# Fermion doubling and its removal on a grid: the BHZ model of a HgTe well

## 1. The model and its premises

Take one spin block of the Bernevig–Hughes–Zhang (BHZ) model of a HgTe quantum well, with basis states E1 and H1. The parameters are uniform, the wave vector along $y$ is zero, and energies are measured from the middle of the gap at $k=0$. For wave vector $k$ along $x$,

$$H(k)=-Dk^2+(M-Bk^2)\,\sigma_z+Ak\,\sigma_x .$$

With $b_1=-(B+D)$ and $b_2=D-B$, this is

$$H(k)=\begin{pmatrix} M+b_1k^2 & Ak\\ Ak & -M-b_2k^2\end{pmatrix}.$$

We take $A>0$ and $B<-|D|$, so that $b_1$ and $b_2$ are positive. The case $b_1=b_2=0$ is treated separately as the pure Dirac limit.

In real space $k$ stands for $-i\,d/dx$. The task is to replace this operator on points $x_j=ja$ without creating low-energy states that the continuum model lacks.

**Pause and predict.** A plane wave on the grid is $\psi_j=e^{i\theta j}\chi$ with $\theta=ka$. Which values of $\theta$ are distinct?

Since $j$ is an integer, $\theta$ and $\theta+2\pi$ give the same wave. One period, $-\pi<\theta\le\pi$, contains every wave, and any function of $\theta$ produced by a difference formula on this grid has period $2\pi$.

## 2. Central differences

The central first difference acts on the plane wave as

$$-i\,\frac{\psi_{j+1}-\psi_{j-1}}{2a}
=-i\,\frac{e^{i\theta}-e^{-i\theta}}{2a}\,\psi_j
=\frac{\sin\theta}{a}\,\psi_j .$$

The second difference gives

$$-\frac{\psi_{j+1}-2\psi_j+\psi_{j-1}}{a^2}
=\frac{2(1-\cos\theta)}{a^2}\,\psi_j .$$

So $k$ becomes $\sin\theta/a$, and $k^2$ becomes $2(1-\cos\theta)/a^2$.

**Pause and predict.** What is left of the Hamiltonian at $\theta=\pi$?

The coupling vanishes there, because $\sin\pi=0$. The second difference gives $4/a^2$. The two basis states are decoupled, with levels

$$M+\frac{4b_1}{a^2},\qquad -M-\frac{4b_2}{a^2}.$$

Would a longer central formula help? Its general form is $-(i/a)\sum_{n\ge1}c_n(\psi_{j+n}-\psi_{j-n})$ with real $c_n$. On a plane wave it gives $(2/a)\sum_n c_n\sin n\theta$. Every term is zero at $\theta=\pi$, so a longer formula of this kind also decouples the bands at the zone edge.

### The pure Dirac limit

Set $b_1=b_2=0$. Squaring the matrix gives

$$E^2=M^2+\frac{A^2}{a^2}\sin^2\theta .$$

Because $\sin(\pi-\theta)=\sin\theta$, we have $E(\pi-\theta)=E(\theta)$. The valley at $\theta=0$ has a full copy at $\theta=\pi$, with the same gap. Writing $\theta=\pi+q$ with small $q$ turns the coupling into $-Aq/a$: the copy has the opposite sign of coupling. This is fermion doubling.

## 3. When do the quadratic terms leave a false valley?

Decoupling at the edge does not by itself make a valley, since the quadratic terms may have raised the edge level above its surroundings. To find the condition, take $D=0$ from here on, so that $b_1=b_2=b=-B$. Define

$$g=\frac Aa,\qquad w=\frac{2b}{a^2},\qquad s=1-\cos\theta .$$

As $\theta$ runs from 0 to $\pi$, $s$ rises from 0 to 2.

First fix what the continuum does. There

$$E^2=(M+bk^2)^2+A^2k^2,\qquad
\frac{dE^2}{d(k^2)}=A^2+2Mb+2b^2k^2 .$$

We add the premise $A^2+2Mb>0$. Then the upper band rises steadily with $|k|$, and its one valley is at $k=0$, with energy $|M|$.

**Pause and predict.** On the central grid, how does $E^2$ depend on $s$? Use $\sin^2\theta=1-\cos^2\theta=2s-s^2$.

The diagonal element is $M+ws$ and the coupling is $g\sin\theta$. Therefore

$$E^2=(M+ws)^2+g^2(2s-s^2)
=M^2+2(g^2+Mw)s+(w^2-g^2)s^2 .$$

Its slope is

$$\frac{dE^2}{ds}=2(g^2+Mw)+2(w^2-g^2)s .$$

At $s=0$ this is positive, because $g^2+Mw=(A^2+2Mb)/a^2$. At $s=2$ it equals

$$2\left[w(2w+M)-g^2\right].$$

If this edge slope is negative, the energy falls on approaching the edge, and the edge is a local minimum of the upper band. If it is zero or positive, the slope, being linear in $s$ and positive at $s=0$, is positive throughout $0<s<2$. The band then rises all the way. Thus

$$\boxed{\text{false valley at }\theta=\pi\iff g^2>w(2w+M)}$$

Insert $g$ and $w$ and multiply by $a^4$:

$$a^2(A^2-2Mb)>8b^2 .$$

For the inverted well, $M<0$, the bracket is positive, and a false valley exists for steps larger than

$$a_v=\frac{2\sqrt2\,b}{\sqrt{A^2-2Mb}} .$$

There is a second critical step. In the inverted continuum model, $M+bk^2$ changes sign at $k^2=|M|/b$. On the grid, $M+ws$ can change sign between $s=0$ and $s=2$ only if $M+2w>0$, which means

$$a<a_i=2\sqrt{b/|M|} .$$

At $a=a_i$ both central-difference levels at the edge are zero, so the gap closes there. For larger steps, the sign change that marks the inversion is lost.

## 4. First cure: forward and backward differences

**Pause and predict.** A forward difference involves neighbouring points, so its coupling need not vanish at $\theta=\pi$. May it be used in both off-diagonal places?

Write the forward and backward operators as

$$(K_+\psi)_j=-i\,\frac{\psi_{j+1}-\psi_j}{a},\qquad
(K_-\psi)_j=-i\,\frac{\psi_j-\psi_{j-1}}{a}.$$

On a plane wave they give

$$K_+\to-i\,\frac{e^{i\theta}-1}{a}=e^{i\theta/2}\,\frac{2\sin(\theta/2)}{a},$$

$$K_-\to-i\,\frac{1-e^{-i\theta}}{a}=e^{-i\theta/2}\,\frac{2\sin(\theta/2)}{a}.$$

The two factors are complex conjugates, so $K_-=K_+^\dagger$. A Hermitian Hamiltonian therefore needs $K_+$ in one off-diagonal place and $K_-$ in the other:

$$H(\theta)=\begin{pmatrix} M+ws & 2g\,e^{i\theta/2}\sin(\theta/2)\\
2g\,e^{-i\theta/2}\sin(\theta/2) & -M-ws\end{pmatrix}.$$

The phases cancel in the square of this matrix. The coupling has magnitude $2g|\sin(\theta/2)|$, which rises from 0 at $\theta=0$ to $2g$ at $\theta=\pi$.

This is also the staggered grid. Place the second component at $x_j-a/2$. Then $K_+$ compares its values at $x_j+a/2$ and $x_j-a/2$, and is centred on the first component's point $x_j$. Likewise, $K_-$ is centred on $x_j-a/2$. Measuring each component's plane-wave phase at its own position removes $e^{\pm i\theta/2}$ and leaves $2\sin(\theta/2)/a$. That function changes sign under $\theta\to\theta+2\pi$, so it need not vanish at the edge.

**Pause and predict.** Is the whole band monotonic, or just the coupling?

Since $4\sin^2(\theta/2)=2s$,

$$E^2=(M+ws)^2+2g^2s,\qquad
\frac{dE^2}{ds}=2(g^2+Mw)+2w^2s>0 .$$

The premise that gives the continuum one valley gives this grid one valley too, at every step $a$.

The small-$\theta$ expansions compare the accuracy of the couplings:

$$\frac{\sin\theta}{a}=k\left(1-\frac{\theta^2}{6}+\dots\right),\qquad
\frac{2\sin(\theta/2)}{a}=k\left(1-\frac{\theta^2}{24}+\dots\right).$$

The leading relative error of the staggered coupling is one quarter of the central one.

## 5. Second cure: a Wilson term

Keep central differences and add

$$H_W=W(1-\cos\theta)\,\sigma_z,\qquad W>0 .$$

**Pause and predict.** Which term already in the model has this form?

The quadratic term does: on the grid, $bk^2\sigma_z$ is $w(1-\cos\theta)\sigma_z$. Adding $H_W$ replaces $w$ by $w_t=w+W$.

At $\theta=\pi$ the upper diagonal entry moves up by $2W$ and the lower one moves down by $2W$. If $M+2w\ge0$, the copy in the upper band is lifted by $2W$, and the edge gap widens by $4W$.

The sign of $M$ matters in the pure Dirac limit. There, the edge energy changes from $|M|$ to $|M+2W|$. With $M<0$, it exceeds $|M|$ only for $W>|M|$; a smaller positive $W$ lowers the copy.

To remove the valley as well as lift it, apply the criterion of section 3 with $w_t$ in place of $w$. We need $w_t(2w_t+M)\ge g^2$. The positive root of the corresponding equality is

$$w_*=\frac{-M+\sqrt{M^2+8g^2}}{4},$$

so the requirement is $w_t\ge w_*$. The slope at $s=0$ must also stay positive, which requires $g^2+Mw_t>0$.

**Pause and predict.** What does this cost near $k=0$?

There $1-\cos\theta\approx k^2a^2/2$, so the quadratic coefficient changes to

$$b'=b+\frac{Wa^2}{2}.$$

In the pure Dirac limit with $W=w_*$,

$$Wa=\frac{-Ma+\sqrt{M^2a^2+8A^2}}{4}\longrightarrow\frac{A}{\sqrt2}
\qquad(a\to0).$$

The artificial coefficient $Wa^2/2$ then vanishes in proportion to $a$.

## 6. Numerical illustration: an inverted HgTe well model

The BHZ parameters are assumed: $A=$ 0.36 eV nm, $b=-B=$ 0.7 eV nm², $D=0$ and $M=$ −10 meV. The results belong to this model well. The grid step is $a=$ 10 nm, and we examine the upper band at $\varepsilon=$ 20 meV.

The grid energies are $g=$ 36.0 meV and $w=$ 14.0 meV. The critical steps are $a_v=$ 5.22 nm and $a_i=$ 16.7 nm.

**Pause and predict.** The chosen step lies between them. What should central differences show?

The grid keeps the inversion but has a false valley. Its bottom is at $M+2w=$ 18.0 meV, below $\varepsilon$.

To locate the states at $\varepsilon$, put $u=g^2+Mw$ and $\delta=\varepsilon^2-M^2$. The central-grid equation is $(g^2-w^2)s^2-2us+\delta=0$, hence

$$s=\frac{u\mp\sqrt{u^2-(g^2-w^2)\delta}}{g^2-w^2},\qquad k=\frac{\arccos(1-s)}{a}.$$

The smaller root gives the physical state. The larger one gives $\theta=$ 2.87 rad, a spurious state whose wavelength is 2.19 grid steps.

For the staggered grid, $w^2s^2+2us-\delta=0$ gives

$$s=\frac{-u+\sqrt{u^2+w^2\delta}}{w^2}.$$

For the continuum, with $p=A^2+2Mb$,

$$k^2=\frac{-p+\sqrt{p^2+4b^2\delta}}{2b^2}.$$

For the Wilson cure, choose the threshold $w_t=w_*=$ 28.1 meV, which requires $W=$ 14.1 meV. The edge level rises to 46.2 meV, and the quadratic coefficient becomes $b'=$ 1.40 eV nm². The physical state follows from the central-grid formula with $w_t$ in place of $w$.

$\theta=ka$ runs from the zone centre to the zone edge in the plot of the upper band for the three grid methods, with $a=$ 10 nm, $A=$ 0.36 eV nm, $b=$ 0.7 eV nm² and $M=$ −10 meV held fixed, and $w_t=w_*$ for the Wilson cure. The central-difference band turns over and falls to its false valley at $\theta=\pi$, so it crosses $\varepsilon=$ 20 meV a second time. The staggered and Wilson bands rise all the way to the edge and cross $\varepsilon$ only once.

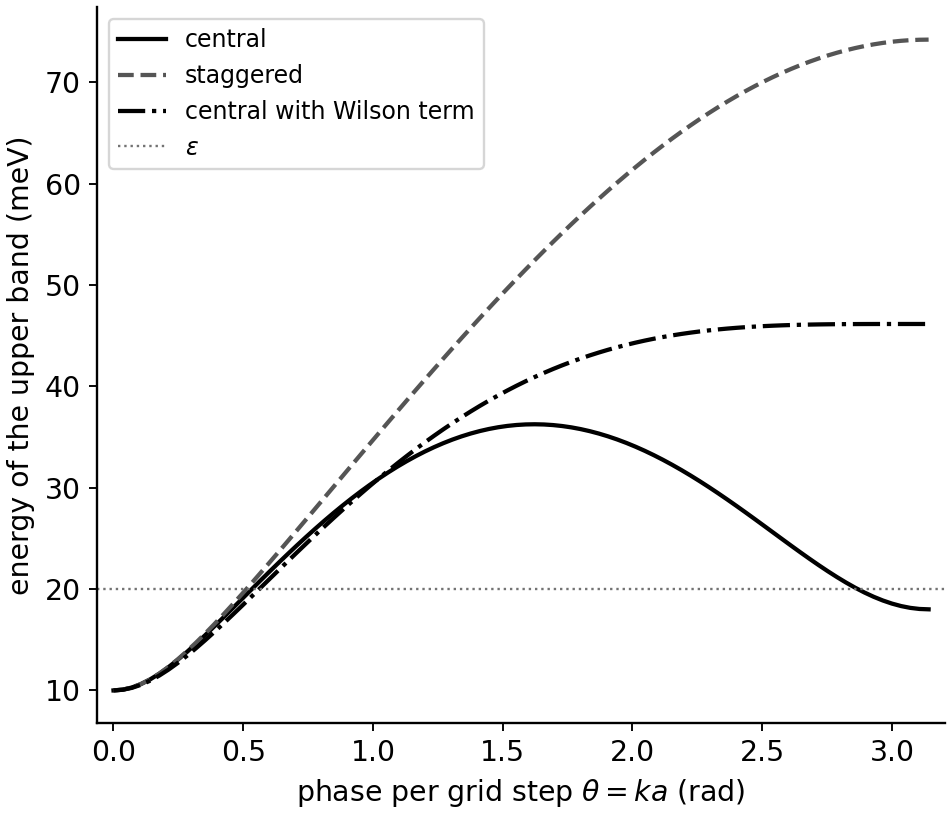

As a count of states, close the grid into a ring of 40 points. The allowed values are $\theta=2\pi n/$40 with integer $n$. The last column gives the number of levels between zero and $\varepsilon$.

| Method | Physical $k$ at $\varepsilon$ (1/nm) | Deviation from continuum (%) | Levels |
|---|---|---|---|
| Continuum | 0.0507 | 0 | seven |
| Central | 0.0533 | 5.3 | ten |
| Staggered | 0.0512 | 1.1 | seven |
| Central with Wilson term | 0.0562 | 11 | seven |

The three extra central-difference levels belong to the false valley. Both cures remove them. At this step, the staggered grid also brings the physical wave number closest to the continuum value, while the threshold Wilson term moves it farther away than plain central differences do.